Dear colleague,

In a model Si(111)/SiO$_2$ capacitor whose interface states all follow the low-frequency signal and none the high-frequency one, their density around the Fermi level follows from two capacitance readings at one gate bias and the oxide capacitance. Below is a worked problem for a model capacitor of that kind. Its readings are data of the exercise.

\section*{The problem}

A square metal gate of side $100\,\mu\mathrm{m}$ covers SiO$_2$ on p-type Si(111) at $300\,\mathrm{K}$. The oxide capacitance of the whole gate is $69.0\,\mathrm{pF}$. At one and the same dc gate bias, in depletion, the small-signal capacitance is $49.5\,\mathrm{pF}$ at low frequency and $11.9\,\mathrm{pF}$ at high frequency. Each of these three values has an independent relative standard uncertainty of $1\,\%$, and the gate area is taken as exact. The bulk hole density is $p_0=10^{17}\,\mathrm{cm^{-3}}$. The static dielectric constant of silicon is $11.7$ (compiled value at 300 K, Ioffe Institute), and the intrinsic carrier density is assumed to be $n_i=10^{10}\,\mathrm{cm^{-3}}$.

\begin{enumerate}
\item Derive the interface-state density $D_{it}$ from the three capacitances and evaluate it.
\item Find its standard uncertainty to first order.
\item Find where the Fermi level lies at the interface, and check that electrons in the silicon leave the result intact.
\end{enumerate}

\section*{Premises and conventions}

All capacitances $C$ and charges $Q$ in the formulas are per unit area, $q>0$ is the elementary charge, and $D_{it}$ counts states per unit area and unit energy. The band bending $\psi_s$ is the potential of the silicon surface relative to the bulk, positive in depletion of p-type silicon.

The gate stack is laterally uniform. The oxide passes no current and its own charge is fixed. The gate and the series resistance take up no voltage. Before each reading the dc bias is held until the interface states are in equilibrium with the silicon. All states then follow the low-frequency signal, and none follow the high-frequency one. The silicon responds with the same capacitance $C_s$ at both frequencies; part 3 checks the role of electrons in this premise.

\section*{Part 1: the density}

\textbf{Charge in the states.} Measure the energy $E$ of a state from the intrinsic level at the interface, and let $\mu$ be the Fermi energy on the same scale. Raising $\psi_s$ lowers the levels relative to the Fermi level, so $d\mu=q\,d\psi_s$. For independent one-electron states with density $D(E)$, any degeneracy factor being absorbed in $E$, the charge is
\begin{equation}
Q_{it}=Q_0-q\int D(E)\,f(E)\,dE,\qquad f(E)=\frac{1}{1+e^{(E-\mu)/k_BT}} ,
\end{equation}
where $Q_0$ is the charge with all states empty. Differentiation gives the interface-state capacitance
\begin{equation}
C_{it}\equiv-\frac{dQ_{it}}{d\psi_s}=q^2D_{it},\qquad
D_{it}\equiv\int \frac{D(E)}{4k_BT\cosh^2[(E-\mu)/2k_BT]}\,dE .
\label{cit}
\end{equation}
The measured $D_{it}$ is thus a thermal average around the Fermi level. The weight is even about $\mu$ and integrates to one over all energies. For a density linear in $E$ over that range, the average therefore equals $D(\mu)$.

\textbf{Low frequency.} Let $Q_G$ be the gate charge. Neutrality and the voltage balance give, for small changes,
\begin{equation}
dQ_G=-dQ_s-dQ_{it},\qquad dV_G=d\psi_s+\frac{dQ_G}{C_{ox}} ,
\label{balance}
\end{equation}
with $Q_s$ the charge in the silicon and $C_s=-dQ_s/d\psi_s$. When all states follow, $dQ_G=(C_s+C_{it})\,d\psi_s$. Dividing the voltage balance by $dQ_G$ gives
\begin{equation}
\frac{1}{C_{LF}}=\frac{1}{C_{ox}}+\frac{1}{C_s+C_{it}} .
\label{lf}
\end{equation}

\textbf{High frequency.} The states keep their dc occupancy during the signal, so $dQ_{it}=0$ and
\begin{equation}
\frac{1}{C_{HF}}=\frac{1}{C_{ox}}+\frac{1}{C_s} .
\label{hf}
\end{equation}
The dc charge in the states is the same in both readings, because each was taken after equilibration at the same gate bias. The band bending is therefore the same, and so is $C_s$. Solving \eqref{lf} for $C_s+C_{it}$ and \eqref{hf} for $C_s$, then subtracting, yields
\begin{equation}
q^2D_{it}=\left(\frac{1}{C_{LF}}-\frac{1}{C_{ox}}\right)^{-1}
-\left(\frac{1}{C_{HF}}-\frac{1}{C_{ox}}\right)^{-1} .
\label{main}
\end{equation}
Over a common denominator this becomes
\begin{equation}
q^2D_{it}=\frac{C_{ox}^2\,(C_{LF}-C_{HF})}{(C_{ox}-C_{LF})(C_{ox}-C_{HF})} .
\label{compact}
\end{equation}

\textbf{Numbers.} Division by the gate area gives
\begin{equation}
\begin{aligned}
C_{ox}&=0.690\,\mu\mathrm{F\,cm^{-2}},\\
C_{LF}&=0.495\,\mu\mathrm{F\,cm^{-2}},\\
C_{HF}&=0.119\,\mu\mathrm{F\,cm^{-2}} .
\end{aligned}
\end{equation}
The two terms of \eqref{main} are then
\begin{equation}
\begin{aligned}
C_s+C_{it}&=1.752\,\mu\mathrm{F\,cm^{-2}},\\
C_s&=0.1438\,\mu\mathrm{F\,cm^{-2}} .
\end{aligned}
\end{equation}
Their difference is $C_{it}=1.608\,\mu\mathrm{F\,cm^{-2}}$. Since $1\,\mathrm{F}=1\,\mathrm{C^2\,J^{-1}}$, division by $q^2$ leaves an inverse area times an inverse energy:
\begin{equation}
D_{it}=\frac{C_{it}}{q^2}=1.00 \times 10^{13}\,\mathrm{cm^{-2}\,eV^{-1}} .
\end{equation}

Equation \eqref{compact} also shows what happens if you divide the plain difference $C_{LF}-C_{HF}$ by $q^2$. You would obtain $2.35 \times 10^{12}\,\mathrm{cm^{-2}\,eV^{-1}}$, too small by a factor of $4.28$, because part of the gate signal drops across the oxide.

The step from the plain difference $C_{LF}-C_{HF}$ to the density of \eqref{compact} is plotted against the low-frequency capacitance of the whole gate, with the oxide capacitance held at $69.0\,\mathrm{pF}$ and the high-frequency capacitance at $11.9\,\mathrm{pF}$. The plain difference grows along a straight line, whereas $D_{it}$ rises ever more steeply as $C_{LF}$ approaches $C_{ox}$, so the gap between the two widens.

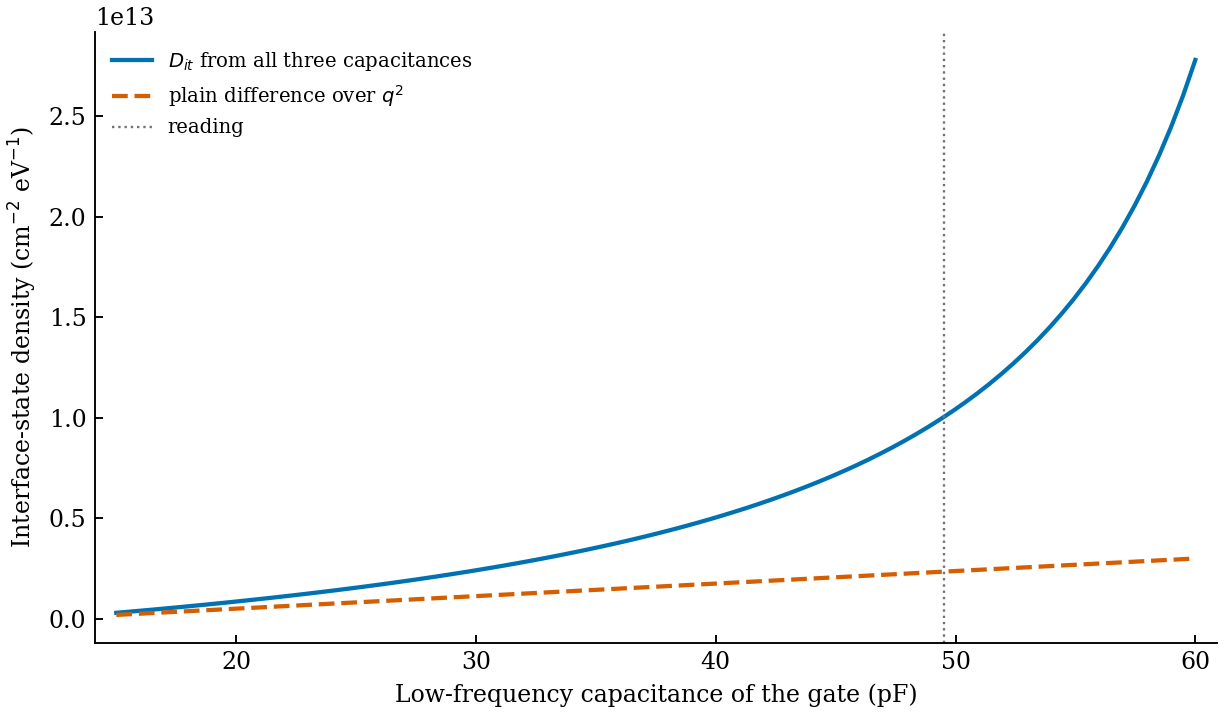

\section*{Part 2: the uncertainty}

Differentiating \eqref{main} with respect to each capacitance gives
\begin{equation}
\begin{aligned}
\frac{\partial C_{it}}{\partial C_{LF}}&=\frac{C_{ox}^2}{(C_{ox}-C_{LF})^2},\qquad
\frac{\partial C_{it}}{\partial C_{HF}}=-\frac{C_{ox}^2}{(C_{ox}-C_{HF})^2},\\
\frac{\partial C_{it}}{\partial C_{ox}}&=\frac{C_{HF}^2}{(C_{ox}-C_{HF})^2}-\frac{C_{LF}^2}{(C_{ox}-C_{LF})^2} .
\end{aligned}
\end{equation}
Define the relative sensitivities $S_j=(C_j/C_{it})\,\partial C_{it}/\partial C_j$. They state by how many per cent $D_{it}$ changes, to first order, for each per cent of change in $C_j$. Here
\begin{equation}
S_{LF}=3.85,\qquad S_{ox}=-2.75,\qquad S_{HF}=-0.108 .
\end{equation}
Their sum is 1, as Euler's theorem requires: multiplying all three capacitances by a common factor multiplies $C_{it}$ by that factor. A relative scale error common to all three capacitances therefore enters $D_{it}$ once, without amplification.

For independent errors the contributions add in quadrature. With $u_r$ the relative uncertainty of each reading,
\begin{equation}
\frac{u(D_{it})}{D_{it}}=u_r\sqrt{S_{LF}^2+S_{ox}^2+S_{HF}^2}=4.7\,\% ,
\end{equation}
or $u(D_{it})=4.8 \times 10^{11}\,\mathrm{cm^{-2}\,eV^{-1}}$. The low-frequency reading contributes the most and the high-frequency reading the least.

To see how the oxide controls the largest term, insert \eqref{lf} into $S_{LF}$:
\begin{equation}
S_{LF}=\left(1+\frac{C_s}{C_{it}}\right)\left(1+\frac{C_s+C_{it}}{C_{ox}}\right) .
\label{slf}
\end{equation}
At fixed $C_s$ and $C_{it}$, a larger oxide capacitance lowers this sensitivity. Doubling $C_{ox}$ would bring it from $3.85$ to $2.47$. If your next capacitor can have a thinner oxide with the same interface and no leakage, \eqref{slf} gives you the gain for the low-frequency reading.

\section*{Part 3: the energy and the electrons}

\textbf{Silicon capacitance.} Assume uniform, fully ionised acceptors and Boltzmann carriers. Let $x$ run from the interface into the silicon, let $\psi(x)$ vanish deep in the bulk, and set $u=q\psi/k_BT$. The bulk electron density is $n_i^2/p_0$, so its ratio to the hole density is $r=(n_i/p_0)^2$. Bulk neutrality fixes the acceptor density at $p_0(1-r)$. With $\varepsilon_s$ the permittivity of silicon, Poisson's equation reads
\begin{equation}
\frac{d^2u}{dx^2}=\frac{1}{L^2}\left[1-e^{-u}+r\,(e^{u}-1)\right],\qquad
L^2=\frac{\varepsilon_sk_BT}{q^2p_0} .
\end{equation}
Multiply by $du/dx$ and integrate from the bulk, where $u$ and $du/dx$ vanish:
\begin{equation}
\left(\frac{du}{dx}\right)^2=\frac{2G(u)}{L^2},\qquad
G(u)=e^{-u}+u-1+r\,(e^{u}-u-1) .
\end{equation}
In depletion $du/dx<0$, and Gauss's law gives $Q_s=\varepsilon_s\,d\psi/dx$ at $x=0$. Hence, with $u_s=q\psi_s/k_BT$,
\begin{equation}
Q_s=-\frac{\varepsilon_sk_BT}{qL}\sqrt{2G(u_s)},\qquad
C_s=-\frac{dQ_s}{d\psi_s}=\frac{\varepsilon_s}{L}\,\frac{G'(u_s)}{\sqrt{2G(u_s)}} .
\label{cs}
\end{equation}

\textbf{Band bending.} First omit the electrons by setting $r=0$. The derivative of $C_s^2$ with respect to $u_s$ then has the sign of $u_s-\sinh u_s$, which is negative for $u_s>0$. Each value of $C_s$ below $\varepsilon_s/L$ thus belongs to one band bending. Here $\varepsilon_s/L=0.801\,\mu\mathrm{F\,cm^{-2}}$, and the value of $C_s$ from part 1 gives
\begin{equation}
u_s=16.5,\qquad \psi_s=\frac{k_BT}{q}\,u_s=0.427\,\mathrm{V} .
\end{equation}

\textbf{Fermi level.} In the bulk the Fermi level lies $q\phi_B$ below the intrinsic level, with
\begin{equation}
\phi_B=\frac{k_BT}{q}\ln\frac{p_0}{n_i}=0.417\,\mathrm{V} .
\end{equation}
At the interface the intrinsic level has dropped by $q\psi_s$, so
\begin{equation}
\mu=q(\psi_s-\phi_B)=10\,\mathrm{meV} .
\end{equation}
The Fermi level is above the intrinsic level by less than $k_BT=25.9\,\mathrm{meV}$. The density found in part 1 is the thermal average \eqref{cit} around this energy. Its position rests on the assumed $n_i$, whereas the value of $D_{it}$ from \eqref{main} does not contain $n_i$.

\textbf{Electrons.} Now restore $r=(n_i/p_0)^2$ in \eqref{cs} at the same $u_s$. The equilibrium capacitance of the silicon rises by a fraction of $1.5 \times 10^{-7}$. Even if the electrons follow the low-frequency signal completely, they add this fraction of $C_s$ to the apparent $C_{it}$. In the model this is less than one millionth of $C_{it}$, far below the uncertainty of part 2.

\section*{Result}

For the model capacitor,
\begin{equation}
D_{it}=1.00 \times 10^{13}\,\mathrm{cm^{-2}\,eV^{-1}}\quad\text{with}\quad
\frac{u(D_{it})}{D_{it}}=4.7\,\% ,
\end{equation}
at a Fermi level $10\,\mathrm{meV}$ above the intrinsic level. As a check, putting this density back into \eqref{lf} together with $C_s$ returns a low-frequency capacitance of $49.5\,\mathrm{pF}$ for the whole gate, equal to the reading.